\section{Surface content of implanted reactive atoms at steady erosion}

A target that is sputtered by a mixture of inert and reactive ions gains reactive atoms by implantation and loses them as its surface recedes. At steady erosion these two processes fix the number of reactive atoms per metal atom at the surface. The derivation follows one layer of metal from the depth of the target to the surface and adds up what is implanted in it on the way.

\subsection{Premises and conventions}

The target is laterally uniform, initially free of reactive atoms, and so thick that its back face plays no part. Depth is counted from the instantaneous surface into the target. The premises are as follows.

\begin{enumerate}
\item The total ion flux $J$, in ions per unit area and time, is constant. A fraction $f$ of the ions, with $0<f\le 1$, are diatomic reactive ions. The remaining ions carry no reactive atoms.
\item Both atoms of every diatomic ion come to rest inside the target. None is reflected. Reactive gas molecules do not adsorb on the surface, so implantation is the sole supply of reactive atoms.
\item An implanted atom stays with the metal layer in which it came to rest. It neither diffuses nor leaves by a chemical reaction, and collisions do not move it to another layer. The metal layers keep their order.
\item Sputtering removes the metal layer by layer from the surface. The metal yield $Y_m>0$ is the net number of metal atoms removed per incident ion, averaged over all ions, reactive and inert. A removed layer takes its reactive atoms with it, so the two species leave in the ratio in which they are present at the surface.
\item At steady erosion $Y_m$ and the range profile, defined below, do not change with time.
\end{enumerate}

The quantity sought is the ratio $r$ of reactive atoms to metal atoms. Inert atoms that may be held in the target are not counted in it.

\subsection{Depth measured by the number of metal atoms}

Implantation can swell the target, so the distance between two metal layers may change while they approach the surface. The number of metal atoms between them does not change, because the layers keep their order and metal leaves at the surface alone. Let $\nu$ be the number of metal atoms per unit area between the surface and the point considered. The surface is at $\nu=0$.

In a time $\mathrm{d}t$ the ions remove $JY_m\,\mathrm{d}t$ metal atoms per unit area. The coordinate of a given metal layer therefore falls at the rate
\begin{equation}
\frac{\mathrm{d}\nu}{\mathrm{d}t}=-JY_m .
\label{eq:recession}
\end{equation}
No atomic density enters this equation.

The range profile $p(\nu)$ is defined such that $p(\nu)\,\mathrm{d}\nu$ is the probability that an implanted reactive atom comes to rest between $\nu$ and $\nu+\mathrm{d}\nu$. Since every reactive atom is implanted,
\begin{equation}
\int_0^\infty p(\nu)\,\mathrm{d}\nu=1 .
\label{eq:norm}
\end{equation}
The shape of $p$ is otherwise left open.

\subsection{The history of one metal layer}

The diatomic ions deliver $2fJ$ reactive atoms per unit area and time. Of these, $2fJ\,p(\nu)\,\mathrm{d}\nu$ come to rest in a layer that holds $\mathrm{d}\nu$ metal atoms per unit area. Division by $\mathrm{d}\nu$ gives the rate at which the ratio $r$ grows in a layer that is followed on its way to the surface:
\begin{equation}
\frac{\mathrm{d}r}{\mathrm{d}t}=2fJ\,p(\nu).
\label{eq:gain}
\end{equation}
There is no loss term, because a reactive atom stays in its layer until the layer is removed.

Dividing Eq.~\eqref{eq:gain} by Eq.~\eqref{eq:recession} eliminates both the time and the ion flux:
\begin{equation}
\frac{\mathrm{d}r}{\mathrm{d}\nu}=-\frac{2f}{Y_m}\,p(\nu).
\label{eq:drdnu}
\end{equation}
At steady erosion every layer that reaches the surface has come from a depth beyond the reach of the ions, where $r=0$. Integration from there to the coordinate $\nu$ gives
\begin{equation}
r(\nu)=\frac{2f}{Y_m}\,Q(\nu),\qquad
Q(\nu)=\int_\nu^\infty p(\nu')\,\mathrm{d}\nu' .
\label{eq:profile}
\end{equation}
The function $Q(\nu)$ is the probability that a reactive atom comes to rest deeper than $\nu$. By Eq.~\eqref{eq:norm}, $Q(0)=1$, and the surface ratio $r_s=r(0)$ is
\begin{equation}
\boxed{\,r_s=\frac{2f}{Y_m}\,}
\label{eq:result}
\end{equation}

The range profile has dropped out because a layer on its way to the surface passes through the whole profile at a constant rate. It collects the full area under $p$, and that area equals one for every shape. The ion flux has dropped out because it sets the rate of implantation and the rate of recession in the same proportion.

The atomic fraction of the reactive species among reactive and metal atoms at the surface follows as
\begin{equation}
c_s=\frac{r_s}{1+r_s}=\frac{2f}{Y_m+2f}.
\label{eq:fraction}
\end{equation}

\subsection{What does depend on the range}

The number $N$ of reactive atoms held per unit area of target is the integral of $r$ over all metal layers. For a profile with a finite mean $\bar\nu$, exchanging the order of integration gives
\begin{equation}
N=\frac{2f}{Y_m}\int_0^\infty\!\mathrm{d}\nu\int_\nu^\infty p(\nu')\,\mathrm{d}\nu'
=\frac{2f}{Y_m}\int_0^\infty \nu'p(\nu')\,\mathrm{d}\nu'
=\frac{2f}{Y_m}\,\bar\nu .
\label{eq:inventory}
\end{equation}
At fixed $f$ and $Y_m$, a doubled mean range doubles the stored amount and leaves the surface ratio unchanged.

\subsection{The balance of reactive atoms}

The same surface ratio follows from counting atoms over the whole target. The supply is $2fJ$. The metal leaves at the rate $JY_m$ and takes $r(0,t)$ reactive atoms per metal atom with it. Hence
\begin{equation}
\frac{\mathrm{d}N}{\mathrm{d}t}=2fJ-JY_m\,r(0,t).
\label{eq:balance}
\end{equation}
At steady erosion the left side vanishes, and Eq.~\eqref{eq:result} is recovered.

The balance also shows where the fourth premise enters. With $\mathrm{d}N/\mathrm{d}t=0$, the ratio of reactive to metal atoms in the \emph{ejected} flux is $2f/Y_m$, whatever the mechanism of ejection. The premise that a layer leaves with its own content turns this ratio of fluxes into the composition of the surface.

\subsection{Approach to the steady state}

Let bombardment start at $t=0$ on a target with $r=0$, and let $Y_m$ and $p(\nu)$ keep constant values from the start. By Eq.~\eqref{eq:recession}, a layer that lies at $\nu$ at time $t$ was at $\nu+JY_m(t-t')$ at the earlier time $t'$. Adding up the gains of Eq.~\eqref{eq:gain} along this path gives
\begin{equation}
r(\nu,t)=2fJ\int_0^t p\bigl(\nu+JY_m(t-t')\bigr)\,\mathrm{d}t' .
\label{eq:path}
\end{equation}
The substitution $\nu'=\nu+JY_m(t-t')$, with $\mathrm{d}\nu'=-JY_m\,\mathrm{d}t'$, turns this into
\begin{equation}
r(\nu,t)=\frac{2f}{Y_m}\bigl[Q(\nu)-Q(\nu+JY_mt)\bigr].
\label{eq:transient}
\end{equation}
At the surface,
\begin{equation}
r(0,t)=\frac{2f}{Y_m}\bigl[1-Q(JY_mt)\bigr].
\label{eq:surfacetransient}
\end{equation}
Since $Q$ does not increase with its argument and tends to zero, the surface ratio rises without overshoot to $2f/Y_m$. The range profile thus governs the time of approach, but not the final value.

Equation~\eqref{eq:transient} also supplies a bound. Because $0\le Q\le 1$, the bracket lies between zero and one, so that
\begin{equation}
r(\nu,t)\le\frac{2f}{Y_m}
\label{eq:bound}
\end{equation}
at every depth and every time. The steady surface value is the largest ratio that the target reaches.

\subsection{The ion fraction for saturation}

Let the compound of the two species hold $z$ reactive atoms per metal atom. The surface is called saturated when $r_s=z$. Equation~\eqref{eq:result} then requires
\begin{equation}
f_z=\frac{zY_m}{2},
\label{eq:saturation}
\end{equation}
where $Y_m$ is the metal yield under the conditions of saturation, that is, for the ion mixture $f=f_z$ and for a surface of composition $z$. Since $f_z$ cannot exceed one, implantation alone can saturate the surface if $Y_m\le 2/z$ under these conditions.

The mean yield depends on the ion mixture when the two kinds of ion sputter differently. Let an inert ion remove $Y_A>0$ metal atoms and a diatomic reactive ion $Y_B>0$, both taken as independent of the surface composition. Then
\begin{equation}
Y_m=(1-f)Y_A+fY_B .
\label{eq:mean}
\end{equation}
Insertion in Eq.~\eqref{eq:saturation} gives $2f_z=zY_A-zf_z(Y_A-Y_B)$. Collecting the terms in $f_z$ yields
\begin{equation}
f_z=\frac{zY_A}{2+z(Y_A-Y_B)} .
\label{eq:explicit}
\end{equation}
For $zY_B\le 2$ the denominator is positive and at least as large as the numerator, so that $0<f_z\le 1$.

The surface ratio increases steadily with the ion fraction, since Eqs.~\eqref{eq:result} and \eqref{eq:mean} give
\begin{equation}
\frac{\mathrm{d}r_s}{\mathrm{d}f}
=\frac{2Y_m-2f(Y_B-Y_A)}{Y_m^2}=\frac{2Y_A}{Y_m^2}>0 .
\label{eq:monotonic}
\end{equation}
A fraction below $f_z$ therefore gives $r_s<z$. If in addition the bombardment starts as in Eq.~\eqref{eq:transient}, the bound \eqref{eq:bound} shows that no layer reaches the composition $z$ at any time.

For $f>f_z$ Eq.~\eqref{eq:result} would give a ratio above $z$. If the target can hold no more than $z$ reactive atoms per metal atom, the sputtered metal takes away at most $zY_m$ reactive atoms per incident ion. At least $2f-zY_m$ reactive atoms per ion must then leave in another way for the state to be steady. This contradicts the premise that implanted atoms stay in their layers, so Eq.~\eqref{eq:result} applies up to saturation.

\subsection{Illustration: oxygen ions in a tantalum target}

Consider a model of a Ta target under singly charged Ar$^+$ and O$_2^+$ ions. The given ion current density is 10 A\,m$^{-2}$, and the fraction of O$_2^+$ among the ions is $f=$ 0.2. The metal yields are assumed to be $Y_A=$ 0.6 for Ar$^+$ and $Y_B=$ 0.4 for O$_2^+$, independent of the surface composition. The numbers below are results of this model.

Equation~\eqref{eq:mean} gives the mean yield $Y_m=$ 0.560. The steady surface then holds
\begin{equation}
r_s=\frac{2f}{Y_m}
\end{equation}
$=$ 0.714 oxygen atoms per metal atom. By Eq.~\eqref{eq:fraction} this is an atomic fraction of oxygen of 0.417.

The composition Ta$_2$O$_5$ corresponds to $z=5/2$. Equation~\eqref{eq:explicit} gives the ion fraction for saturation as $f_z=$ 0.600. The given fraction lies below it, and the surface stays unsaturated.

The stored amount and the time of approach require a range profile. The assumed form is
\begin{equation}
p(\nu)=\frac{4\nu}{\bar\nu^{2}}\,e^{-2\nu/\bar\nu},\qquad
Q(\nu)=\Bigl(1+\frac{2\nu}{\bar\nu}\Bigr)e^{-2\nu/\bar\nu},
\label{eq:model}
\end{equation}
with an assumed mean of $\bar\nu=$ 10¹⁶ metal atoms per cm$^2$. Equation~\eqref{eq:inventory} gives a stored amount of 7.14 × 10¹⁵ oxygen atoms per cm$^2$.

For singly charged ions, $J$ is the ion current density divided by the elementary charge, which is 6.24 × 10¹⁵ ions per cm$^2$ and second. Let $\eta=$ 0.99 be the fraction of the steady surface ratio that is to be reached from a clean start. With $x=2JY_mt/\bar\nu$, Eqs.~\eqref{eq:surfacetransient} and \eqref{eq:model} require
\begin{equation}
(1+x)e^{-x}=1-\eta .
\end{equation}
The positive root is $x=$ 6.64, and the time $t=x\bar\nu/(2JY_m)$ is 9.50 s. Another range profile could change this time and the stored amount, but the surface ratio of 0.714 would remain.

The mean range $\bar\nu$ is set to half, one and two times its assumed value in the plot of the surface ratio $r(0,t)$ against the bombardment time, for the profile of Eq.~\eqref{eq:model}. The ion current density of 10 A\,m$^{-2}$, the ion fraction $f=$ 0.2 and the yields $Y_A=$ 0.6 and $Y_B=$ 0.4 are held fixed. A larger mean range delays the rise, but all three curves approach the same steady value $2f/Y_m$.

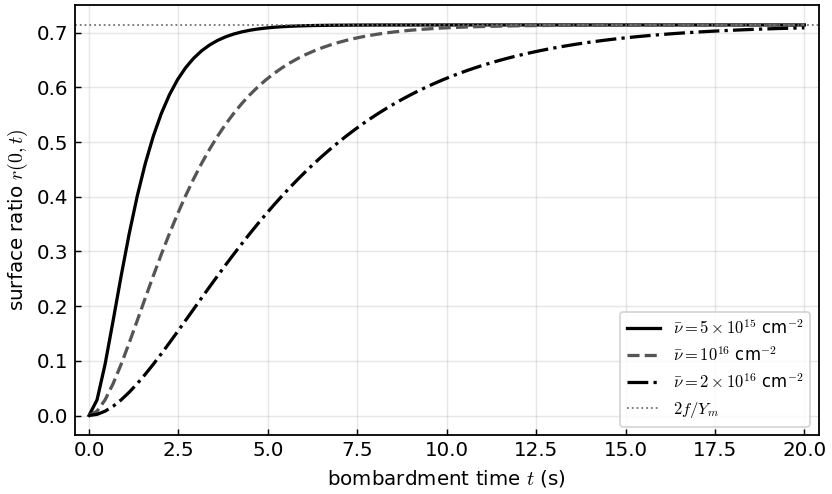

